# When does the simple barrier formula work?

In a polycrystalline semiconductor, traps at the grain boundaries capture carriers and leave a potential barrier $V_B$ between grains. If every trap is filled and each grain keeps a neutral core, then

$$V_B=\frac{eQ_t^2}{8\varepsilon\varepsilon_0N},$$

with $e$ the elementary charge, $Q_t$ the trap density per boundary area, $\varepsilon\varepsilon_0$ the permittivity and $N$ the doping.

The figure compares this formula with a grain-boundary trapping model that calculates how many traps are filled. The inputs are close to those of polycrystalline SiGe, at 400 K. As doping rises, a film of grain size $L$ first follows its coloured curve, where the grains are depleted throughout. From the point where that curve meets the black one, it follows the black curve.

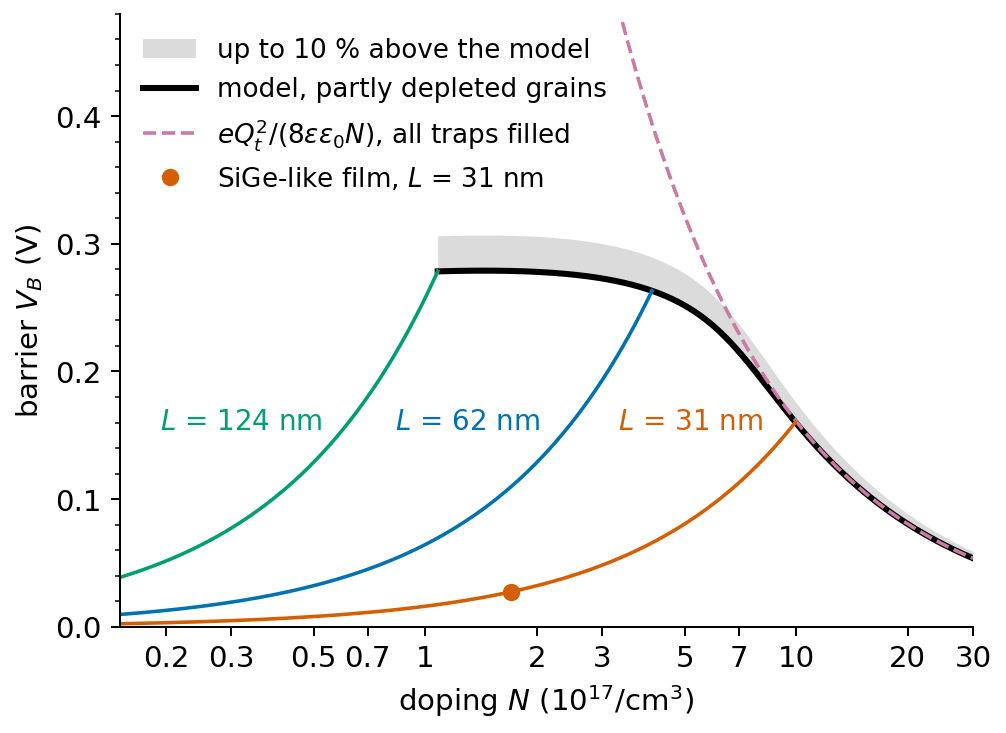

## Exercise

You accept a barrier that is at most 10 % too high.

1. For each of the three grain sizes, over what part of the plotted doping range can you use the formula?
2. By what factor would the formula miss the barrier of the marked film?

## Solution

**1.** Two conditions must hold: the film must have reached the black curve, and the dashed curve must lie inside the grey band.

The dashed curve enters the band through its upper edge at about $6.5\times10^{17}$/cm³ and stays inside up to the right-hand edge of the plot. The green and blue curves both join the black one to the left of that entry, so for these films the band sets the limit. The orange curve joins to the right of it, so for the smallest grains the junction sets the limit. (Strictly, 10 % is reached slightly before the junction, but the difference is hardly readable.)

| $L$ (nm) | usable range of $N$ (10¹⁷/cm³) |
|---|---|
| 124 | 6.5 to 30 |
| 62 | 6.5 to 30 |
| 31 | 10 to 30 |

Doubling the grain size from 62 to 124 nm therefore gains nothing. Once a grain has a neutral core, its barrier depends on the trapped charge and the doping, not on its size. What fails below the band entry is the assumption of full traps. Since $V_B$ goes as the square of the trapped charge, a 10 % excess means a filled fraction of $1/\sqrt{1.1}\approx0.95$. Only one trap in twenty needs to be empty to use up the whole tolerance.

**2.** At the marked doping, $1.7\times10^{17}$/cm³, the dashed curve is off the scale, but it varies as $1/N$. At $5\times10^{17}$/cm³ it reads about 0.32 V, so at the marked film it would be

$$0.32\ \text{V}\times\frac{5}{1.7}\approx0.94\ \text{V}.$$

The orange point lies near 0.03 V, so the formula is too high by a factor of roughly 30. These grains have too few carriers to fill the traps. Here more doping raises the barrier, whereas the formula says it should fall.

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
